Appendix A. On–off ratio of a polarisation-controlled Schottky diode

A.1 Geometry and conventions

A metal electrode fills the region x < −dᵢ. An interfacial layer of thickness dᵢ and relative permittivity εᵢ occupies −dᵢ < x < 0. An n-type ferroelectric semiconductor film occupies 0 < x < t and has an ohmic contact at x = t. The structure is uniform in the plane. We derive the ratio of the currents that this diode carries, at one and the same voltage, in its two polarisation states.

SI units are used. The elementary charge is e > 0, the vacuum permittivity is ε₀, Boltzmann's constant is k, Planck's constant is h and the temperature is T. The electric field F, the displacement D and the current density J are counted positive along +x, from the metal into the film. The switchable polarisation is sP, with P > 0 and s = ±1. It points away from the metal for s = +1 and towards the metal for s = −1. The subscripts + and − label these two states.

The electrostatic potential φ is zero in the metal, and electron energies are measured from the Fermi level of the metal. The voltage V is positive when the metal is positive with respect to the ohmic contact, so that the Fermi level of the film lies at the energy eV. The conduction-band edge of the film is E_C(x).

A.2 Premises

(i) The metal carries its charge as a sheet of density σ at x = −dᵢ and has no field inside. The interfacial layer is a linear dielectric without switchable polarisation. There is no free or trapped charge in this layer or on the plane x = 0.

(ii) The film is a single domain with D = ε₀εF + sP, where ε is its relative permittivity at fixed switchable polarisation. Neither P nor ε depends on position or field, and reading the diode does not change s.

(iii) The film contains fully ionised donors of uniform density N. In the depletion approximation it has no free electrons in a layer 0 < x < w, and it is neutral and free of field for w < x < t. In both states 0 < w < t, and the band bending across the depleted layer is large compared with kT.

(iv) The band offsets at the two faces of the interfacial layer do not depend on s or V. They fix the value Φ₀ that E_C(0) takes when the field in the interfacial layer vanishes. The band edge follows the electrostatic potential, with no image-force term.

(v) The conduction band is parabolic and isotropic, with effective mass m and twofold spin degeneracy. Its electrons obey Boltzmann statistics.

(vi) The current is limited by thermionic emission of electrons at x = 0. Electrons arriving from either side have the equilibrium distribution belonging to the Fermi level of that side, and no voltage is lost in the neutral film or at the ohmic contact.

(vii) An electron with energy above E_C(0) crosses the interfacial layer with a probability θ that is the same in both directions and does not depend on energy or on s. Electrons with lower energy carry no current.

A.3 Charges and fields

Gauss's law in the depleted layer reads dD/dx = eN. At x = w the field vanishes by premise (iii), so D(w) = sP. Integration from w towards the interface gives

D(x) = sP − eN(w − x),  0 < x < w.  (A1)

Subtracting sP and dividing by ε₀ε, as premise (ii) prescribes, gives the field in the depleted layer:

F(x) = −eN(w − x)/(ε₀ε).  (A2)

By premise (i), D is continuous at x = 0 and constant across the interfacial layer. At the metal surface it drops to zero, and the jump equals the sheet charge. Hence σ = D(0), or

σₛ = sP − Qₛ,  Qₛ = eNwₛ,  (A3)

where Qₛ is the depletion charge per unit area in state s. Equation (A3) expresses the neutrality of the contact: the metal charge σₛ, the bound charge −sP on the face of the ferroelectric and the donor charge Qₛ add up to zero.

The field in the interfacial layer is σₛ/(ε₀εᵢ). Since F = −dφ/dx and φ = 0 in the metal, the potential at the face of the film is

φ(0) = −σₛdᵢ/(ε₀εᵢ).  (A4)

Integrating Eq. (A2) onwards from this plane gives

φ(x) = φ(0) + eN(wₛx − x²/2)/(ε₀ε),  0 < x < wₛ.  (A5)

The potential therefore rises across the depleted layer by

ψₛ = φ(wₛ) − φ(0) = eNwₛ²/(2ε₀ε).  (A6)

A.4 Barrier height

An electron has the potential energy −eφ, so premise (iv) gives E_C(x) = Φ₀ − eφ(x). The field in Eq. (A2) is negative throughout the depleted layer. Thus φ increases with x, and E_C falls from x = 0 to x = wₛ, beyond which it is constant. The highest point of the band edge in the film is at x = 0 in both states, and its energy is the barrier height Φₛ for electrons coming from the metal. Equations (A3) and (A4) give

Φₛ = Φ₀ + eσₛdᵢ/(ε₀εᵢ) = Φ₀ + e(sP − Qₛ)dᵢ/(ε₀εᵢ).  (A7)

Polarisation pointing away from the metal puts negative bound charge on the face of the film and contributes a positive term to the barrier. Polarisation pointing towards the metal contributes a negative term of equal size. On taking the difference between the states, Φ₀ cancels:

ΔΦ = Φ₊ − Φ₋ = e(σ₊ − σ₋)dᵢ/(ε₀εᵢ).  (A8)

The barrier change is thus set by the charge that the metal gains or loses on reversal.

A.5 Thermionic current

Consider the conduction-band states at x = 0. A state of velocity v has the energy Φₛ + mv²/2, and by premise (v) there are 2(m/h)³ states per unit volume of real space and of velocity space. When they are filled from a reservoir with Fermi level μ, their occupation is exp[−(Φₛ + mv²/2 − μ)/kT]. This Boltzmann form requires Φₛ − μ to be large compared with kT.

Let u be the velocity component normal to the interface, and let v₁ and v₂ be the two components in its plane. The flux Γ in one direction is the integral of u times the density of occupied states over u > 0 and over all v₁ and v₂. The integral factorises, with

∫ u exp(−mu²/2kT) du = kT/m  (u from 0 to ∞),

∫ exp(−mv₁²/2kT) dv₁ = (2πkT/m)^(1/2)  (v₁ from −∞ to ∞),

and an identical factor for v₂. Multiplying the three factors by 2(m/h)³ and by the remaining exponential gives

Γ(μ) = [4πm(kT)²/h³] exp[−(Φₛ − μ)/kT].  (A9)

By premises (vi) and (vii), the flux from the film into the metal is θΓ(eV). The opposite flux depends on the Fermi level of the metal, which is zero. By detailed balance it would cancel the flux from the film if the two Fermi levels coincided at the same barrier height, so it equals θΓ(0). Electrons moving towards the metal carry a current along +x. The net current density is therefore eθ[Γ(eV) − Γ(0)], or

Jₛ = θA*T² exp(−Φₛ/kT) [exp(eV/kT) − 1],  A* = 4πemk²/h³.  (A10)

Here A* is the Richardson constant, and Φₛ is the barrier at the applied voltage.

We call s = −1 the on state and s = +1 the off state. At a common voltage V ≠ 0, the factors θ, A*T² and exp(eV/kT) − 1 are the same in both. They cancel from the on–off ratio, leaving

R = J₋/J₊ = exp(ΔΦ/kT).  (A11)

A.6 Full compensation by the metal

Full compensation is the idealisation in which the metal charge alone balances the bound charge, so that Qₛ is dropped from Eq. (A3) and σₛ = sP. Equation (A7) then places the two barriers symmetrically about Φ₀, at Φ₀ ± ePdᵢ/(ε₀εᵢ). Reversal changes the metal charge by 2P, and Eq. (A8) gives the barrier change

ΔΦ₀ = 2ePdᵢ/(ε₀εᵢ).  (A12)

Inserting this in Eq. (A11) gives the on–off ratio at full compensation:

R₀ = exp[2ePdᵢ/(ε₀εᵢkT)].  (A13)

This ratio is independent of Φ₀, m, θ and V. The interfacial layer enters through the quotient dᵢ/εᵢ, and R₀ tends to 1 as that quotient tends to zero. At fixed P, εᵢ and T, the ratio gains a factor of ten for each increase of dᵢ by

d₁₀ = ε₀εᵢkT ln 10/(2eP).  (A14)

A.7 The condition for full compensation

Equation (A8) contains the difference σ₊ − σ₋ = 2P − (Q₊ − Q₋). The error made in Eq. (A12) is therefore fixed by the change of the depletion charge on reversal, which we now calculate.

In the neutral part of the film the electron density equals N. Integrating the Boltzmann occupation over all velocities, with the density of states used in Section A.5, shows that the band edge there lies above the Fermi level by

ξ = kT ln(N_C/N),  N_C = 2(2πmkT/h²)^(3/2).  (A15)

Thus E_C(wₛ) = eV + ξ. The same energy equals Φₛ − eψₛ by Eq. (A6) and the definition of Φₛ. Equating the two expressions and inserting Eqs. (A6) and (A7) gives

[eN/(ε₀ε)] (wₛ²/2 + λwₛ) = Uₛ,  (A16)

with the abbreviations

λ = εdᵢ/εᵢ,  Uₛ = (Φ₀ − ξ)/e − V + sPdᵢ/(ε₀εᵢ).  (A17)

The length λ is the thickness of ferroelectric that has the same capacitance per unit area as the interfacial layer. The left side of Eq. (A16) increases from zero as wₛ increases from zero. There is consequently one positive root when Uₛ > 0, namely

wₛ = [λ² + 2ε₀εUₛ/(eN)]^(1/2) − λ.  (A18)

Since U₊ > U₋, we have w₊ > w₋. The requirement 0 < w < t of premise (iii) becomes U₋ > 0 together with w₊ < t.

Now subtract Eq. (A16) for s = −1 from the same equation for s = +1. With the mean width wₘ = (w₊ + w₋)/2, the difference of the brackets on the left is (w₊ − w₋)(wₘ + λ). On the right, U₊ − U₋ = 2Pdᵢ/(ε₀εᵢ) = 2Pλ/(ε₀ε). Because eN(w₊ − w₋) = Q₊ − Q₋, it follows that

Q₊ − Q₋ = 2Pλ/(wₘ + λ).  (A19)

The metal supplies the rest of the switched charge 2P:

σ₊ − σ₋ = 2ηP,  η = wₘ/(wₘ + λ).  (A20)

Equations (A8) and (A11) then give the barrier change and the ratio with the depletion charge retained:

ΔΦ = ηΔΦ₀,  R = exp[2ηePdᵢ/(ε₀εᵢkT)] = R₀^η.  (A21)

Since 0 < η < 1, we have 1 < R < R₀. The state with polarisation towards the metal is indeed the more conductive one, and Eq. (A13) is an upper bound on the ratio under premises (i) to (vii). Raising V lowers both Uₛ, shortens both depletion widths and so reduces η and R.

The departure from the bound is

R/R₀ = exp[−λ ln R₀/(wₘ + λ)].  (A22)

Hence Eq. (A12) gives the barrier change with a small relative error when λ ≪ wₘ. Equation (A13) gives the current ratio with a small relative error when λ ln R₀ ≪ wₘ + λ, which is the stricter condition whenever ln R₀ > 1.

A.8 Numerical illustration

Consider a model of a lead zirconate titanate (PZT) film on a SrRuO₃ electrode at T = 300 K, read at V = 0.1 V. The SrRuO₃ plays the part of the metal, and the upper contact is taken to be ohmic. All the following parameters are assumed, so the results belong to the model and are not properties of the two materials.

For the film we assume P = 0.2 C/m², ε = 100, N = 10¹⁸ cm⁻³, t = 200 nm and an effective mass of 2 free-electron masses. For the interface we assume dᵢ = 0.5 nm, εᵢ = 50, Φ₀ = 0.8 eV and θ = 0.1.

At full compensation the barrier is shifted by ±0.226 eV, so reversal changes it by ΔΦ₀ = 0.452 eV. With kT = 25.9 meV, the exponent in Eq. (A13) is 17.5 and

R₀ = 3.88 × 10⁷.

By Eq. (A14), each additional 0.0659 nm of interfacial layer multiplies this value by ten.

To include the depletion charge, Eqs. (A15) and (A17) give ξ = 0.110 eV and λ = 1 nm. Equations (A17), (A18), (A3), (A7) and (A10) then yield the two states.

On state, polarisation towards the SrRuO₃: U₋ = 0.364 V, w₋ = 62.4 nm, σ₋ = −0.210 C/m², Φ₋ = 0.563 eV and J₋ = 0.0356 A/cm².

Off state, polarisation away from the SrRuO₃: U₊ = 0.816 V, w₊ = 94.0 nm, σ₊ = 0.185 C/m², Φ₊ = 1.009 eV and J₊ = 1.14 × 10⁻⁹ A/cm².

These values satisfy premise (iii): U₋ is positive, w₊ is less than t, and the smaller of the two band bendings is eψ₋ = 13.6 kT. By Eq. (A2) the field in the film is strongest at x = 0 in the off state, where it has the magnitude 1.70 × 10⁵ V/cm and opposes the polarisation. Premise (ii) requires the model film to remain unswitched in this field.

The mean depletion width is wₘ = 78.2 nm, so the metal supplies the fraction η = 0.9874 of the switched charge. The barrier change is ΔΦ = 0.446 eV, and the on–off ratio of the model diode is

R = 3.12 × 10⁷,

which is 0.80 times the full-compensation value R₀.

The fraction of the full-compensation value that remains when the depletion charge is retained is plotted against dᵢ for the barrier change, ΔΦ/ΔΦ₀ = η, and for the on–off ratio, R/R₀, at N = 10¹⁸ cm⁻³ and 5 × 10¹⁸ cm⁻³ with all other parameters as above. The barrier change stays within a few per cent of ΔΦ₀, whereas R/R₀ falls much faster, because both λ and ln R₀ in Eq. (A22) grow in proportion to dᵢ. Heavier doping shortens the depletion widths and increases both departures.

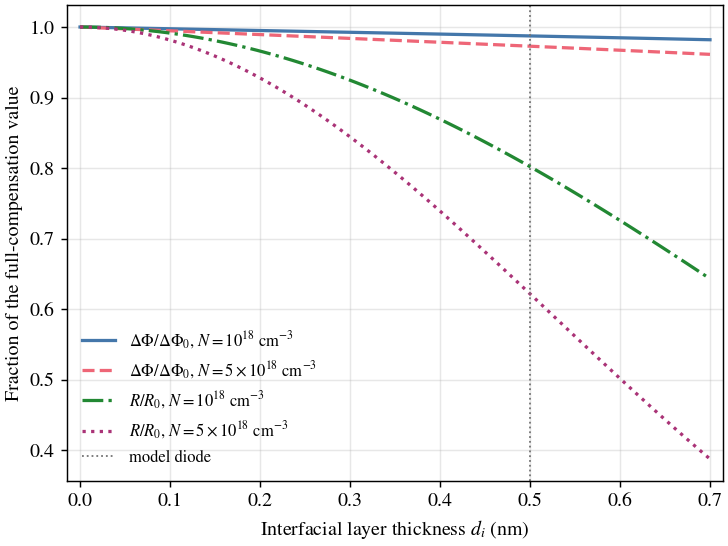

